Dear Clara,

At a fixed incident dose, the shot-noise variance of a grating edge is least when the resist threshold lies below the mean intensity, at $I_t/I_0=\sqrt{1-V^2}$. The six problems below derive this and apply it to an EUV interference grating of visibility $V$ = 0.95.

**Premises and conventions.** The image is
$$I(x)=I_0\,[1+V\cos kx],\qquad k=\frac{2\pi}{p},\qquad 0<V<1,$$
with pitch $p$ and period mean $I_0$. The incident dose is $I_0$ times the exposure time. The incident photons arrive as a Poisson process and each is absorbed independently with the same probability, so the number absorbed in any fixed area is Poisson distributed. An averaging window of area $A$ is centred on each point, and $n_0$ is the mean number absorbed in $A$ where the intensity is $I_0$. The resist switches where the count in the window passes a threshold $N_t$. Everything after absorption is deterministic.

Until Problem 5 the window is small: the intensity across it is replaced by the value at its centre. Then
$$u\equiv\frac{N_t}{n_0}=\frac{I_t}{I_0}.$$
I treat the edge in $0<x<p/2$; its mirror image has the same variance by symmetry.

## Problem 1. From photon counts to edge variance

*Find the linearised variance of the edge position when the threshold is crossed at $x_t$.*

**Solution.** The mean count is $\bar N(x)=n_0(1+V\cos kx)$, and the nominal edge satisfies $\bar N(x_t)=N_t$. In one exposure the count at $x_t$ differs from its mean by $\delta N$. The linearised displacement is the shift along the tangent of the mean curve that cancels this difference:
$$\bar N'(x_t)\,\delta x+\delta N=0 .$$
A Poisson count has variance equal to its mean, so
$$\sigma^2\equiv\langle\delta x^2\rangle=\frac{\bar N(x_t)}{\bar N'(x_t)^2}
=\frac{1+V\cos kx_t}{n_0k^2V^2\sin^2kx_t}.$$

Now express this through the threshold. From $V\cos kx_t=u-1$ follows $V^2\sin^2kx_t=V^2-(u-1)^2$, hence
$$\sigma^2=\frac{1}{n_0k^2}\,\frac{u}{V^2-(u-1)^2},\qquad 1-V<u<1+V.$$
The interval excludes the extrema of the image, where the slope vanishes and the linearised variance diverges.

## Problem 2. The best threshold at fixed dose

*Hold the dose, the absorption probability, the pitch, the visibility and the window fixed. Vary the count at which the resist switches. Where is $\sigma^2$ least?*

**Solution.** These conditions fix $n_0$ and $k$, so $u$ is the one remaining variable. Put $s=\sqrt{1-V^2}$. The denominator becomes
$$V^2-(u-1)^2=2u-u^2-s^2,$$
and division by $u$ gives
$$\sigma^2=\frac{1}{n_0k^2}\,\frac{1}{2-\left(u+s^2/u\right)}.$$
The variance is least when $u+s^2/u$ is least. Since
$$u+\frac{s^2}{u}=2s+\frac{(u-s)^2}{u}\ge 2s,$$
with equality at $u=s$ alone, the minimum is unique:
$$\boxed{\frac{I_t}{I_0}=\sqrt{1-V^2}},\qquad \sigma_{\min}^2=\frac{1}{2n_0k^2(1-s)}.$$

This point lies inside the permitted interval, because $s^2=(1-V)(1+V)>(1-V)^2$ and $s<1$. The second inequality also places it on the dark side of the mid-level $u=1$.

The side can be read directly from the variance. Move the threshold from $u=1$ to $u=1-\epsilon$, with $\epsilon$ small and positive. The count variance in the numerator falls by a fraction $\epsilon$. The squared slope in the denominator falls by a fraction $\epsilon^2/V^2$. To first order the noise decreases while the slope stays constant, so the first step towards the dark lowers the edge variance.

## Problem 3. The gain, and the quadratic term

*Compare the minimum with the mid-level variance. Then find how much the curvature of the mean image matters for a displacement of one standard deviation.*

**Solution.** At $u=1$, Problem 1 gives $\sigma_{\rm mid}^2=1/(n_0k^2V^2)$. Since $V^2=(1-s)(1+s)$,
$$\frac{\sigma_{\min}^2}{\sigma_{\rm mid}^2}=\frac{V^2}{2(1-s)}=\frac{1+s}{2}.$$
For $0<V<1$ this ratio lies between one half and one. Choosing the threshold therefore removes less than half of the mid-level variance. The ratio tends to one half as $V\to1$ and to one as $V\to0$.

For the curvature, expand the mean count about the edge. The ratio of the quadratic term to the linear term, in magnitude, is
$$r=\left|\frac{\bar N''\,\delta x}{2\bar N'}\right|=\frac{k|\delta x|}{2}\,|\cot kx_t| .$$
At the optimum $V\cos kx_t=-(1-s)$ and $V^2\sin^2kx_t=2s(1-s)$, so $|\cot kx_t|=\sqrt{(1-s)/(2s)}$. Setting $|\delta x|=\sigma_{\min}$ gives
$$r=\frac12\,\frac{1}{\sqrt{2n_0(1-s)}}\sqrt{\frac{1-s}{2s}}=\frac{1}{4\sqrt{n_0s}}=\frac{1}{4\sqrt{N_t}} .$$
At the optimum, the quadratic term is thus small compared with the linear term over one standard deviation when $4\sqrt{N_t}\gg1$. As $V\to1$ at fixed $n_0$, the threshold count $n_0s$ tends to zero and this condition fails.

## Problem 4. What changes if you turn the dose instead

*Suppose the resist has a fixed threshold count $N_t$, and you move the edge by changing the incident dose. Which $u$ now gives the least variance?*

**Solution.** The mean count $n_0=N_t/u$ now varies with $u$. Insert it into the result of Problem 2:
$$\sigma^2=\frac{1}{N_tk^2}\,\frac{1}{2/u-1-s^2/u^2}.$$
Complete the square in $1/u$:
$$\frac2u-1-\frac{s^2}{u^2}=\frac{V^2}{s^2}-s^2\left(\frac1u-\frac1{s^2}\right)^2 .$$
The right side is greatest at $u=s^2$, so
$$\frac{I_t}{I_0}=1-V^2,\qquad \sigma^2=\frac{1-V^2}{N_tk^2V^2}.$$

This optimum is darker than the one at fixed dose, because $s^2<s$. It is reached by raising the mean dose to $1/(1-V^2)$ times its value for a mid-level edge. The square-root rule therefore answers one particular question: which threshold is best for a given number of incident photons. A dose series on one resist with a fixed threshold answers the other.

## Problem 5. How small is a small window?

*Let the window be a rectangle of width $w<p$ along $x$. Keep the variation of intensity across it.*

**Solution.** The mean count is the integral of the absorbed density over the window:
$$\bar N(x)=\frac{n_0}{w}\int_{x-w/2}^{x+w/2}(1+V\cos ky)\,dy=n_0\,[1+VS\cos kx],\qquad S=\frac{\sin(kw/2)}{kw/2}.$$
The count remains Poisson, since it is a sum of independent Poisson counts from the strips of the window. Its variance still equals its mean. Problems 1 and 2 therefore hold with $V$ replaced by $VS$, and the best threshold for the window-averaged intensity is
$$\frac{N_t}{n_0}=\sqrt{1-V^2S^2}=\sqrt{(1-V^2)+V^2(1-S^2)} .$$
The small-window rule follows when
$$V^2(1-S^2)\ll 1-V^2 .$$
The nearer $V$ is to one, the smaller the window must be for this condition to hold.

## Problem 6. The grating with $V$ = 0.95

*Take a model exposure with pitch 40 nm, wavelength 13.5 nm and mean incident dose 30 mJ/cm². The resist has an assumed absorbed fraction $\eta$ = 0.2. The averaging window has an assumed width of 4 nm across the lines and an assumed length of 10 nm along them. Find the best threshold, the edge noise and the noise of the dark linewidth.*

**Solution.** The best threshold at fixed dose is
$$\frac{I_t}{I_0}=\sqrt{1-V^2},$$
which equals 0.312. This number depends on the visibility alone.

The edge noise also needs the photon count. With dose $D$ and photon energy $hc/\lambda$,
$$n_0=\frac{\eta DA\lambda}{hc}.$$
The photon energy is 91.8 eV and $n_0$ is 163. The mean count at the best threshold is $n_0s$ = 50.9, and the curvature ratio of Problem 3 is $r$ = 0.035.

The dark line is the interval with $I<I_t$, centred on $x=p/2$. Its width is
$$d=p-2x_t=\frac p\pi\arccos\frac{1-u}{V}.$$
At both thresholds in the table $d$ exceeds the window width, so the windows at the two edges do not overlap. Their counts are independent, the two edge variances add, and the linewidth has standard deviation $\sigma_d=\sqrt2\,\sigma$.

| Small-window result | Mid-level | Least edge variance |
|---|---|---|
| $I_t/I_0$ | 1 | 0.312 |
| Edge $\sigma$ (nm) | 0.525 | 0.425 |
| Dark width $d$ (nm) | 20 | 9.69 |
| Linewidth $\sigma_d$ (nm) | 0.742 | 0.601 |
| $\sigma_d/d$ (%) | 3.71 | 6.20 |

The edge variance falls to 0.656 of its mid-level value, and the standard deviation to 0.810 of it. The dark line narrows by a larger factor, so its relative width fluctuation rises. The threshold of least edge variance is thus not the threshold of least relative linewidth noise in this model.

The edge noise is least at $I_t/I_0$ = 0.312, on the dark side of the mid-level, and rises on either side of that point. The curve shows the small-window $\sigma$ against the threshold, on a logarithmic axis, with the visibility 0.95, the pitch 40 nm and the mean count $n_0$ = 163 held fixed.

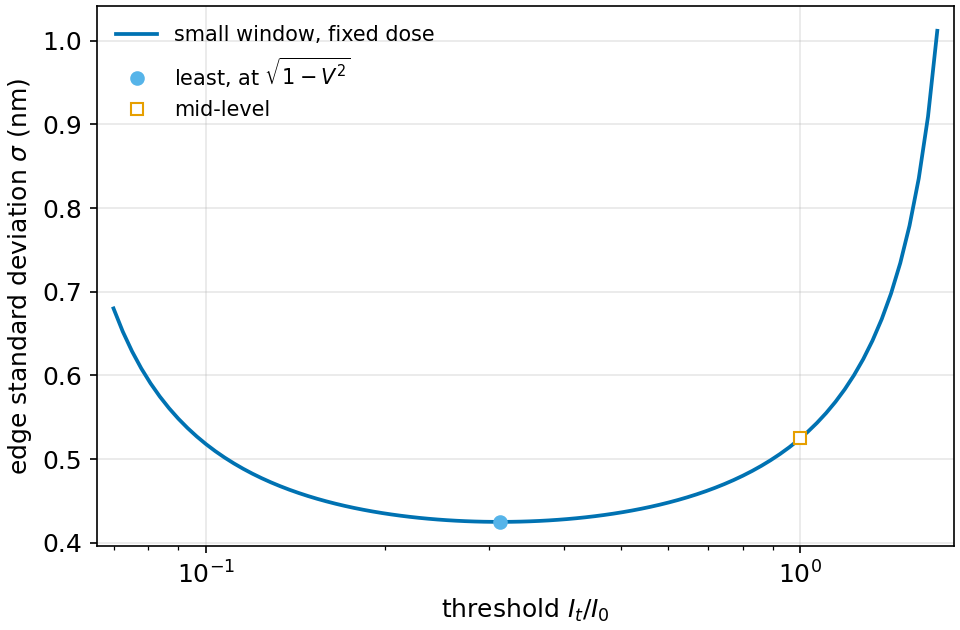

Now keep the finite window. The averaging factor is $S$ = 0.984, which lowers the effective visibility to 0.934. The best threshold for the window-averaged intensity becomes 0.356, and the least edge standard deviation becomes 0.439 nm. Both are higher than their small-window values.

If you hold the resist threshold fixed and vary the dose instead, Problem 4 gives the small-window optimum $I_t/I_0$ = 0.0975. The mean dose must then be 10.3 times the dose that puts the edge at mid-level.

Yours,

Martin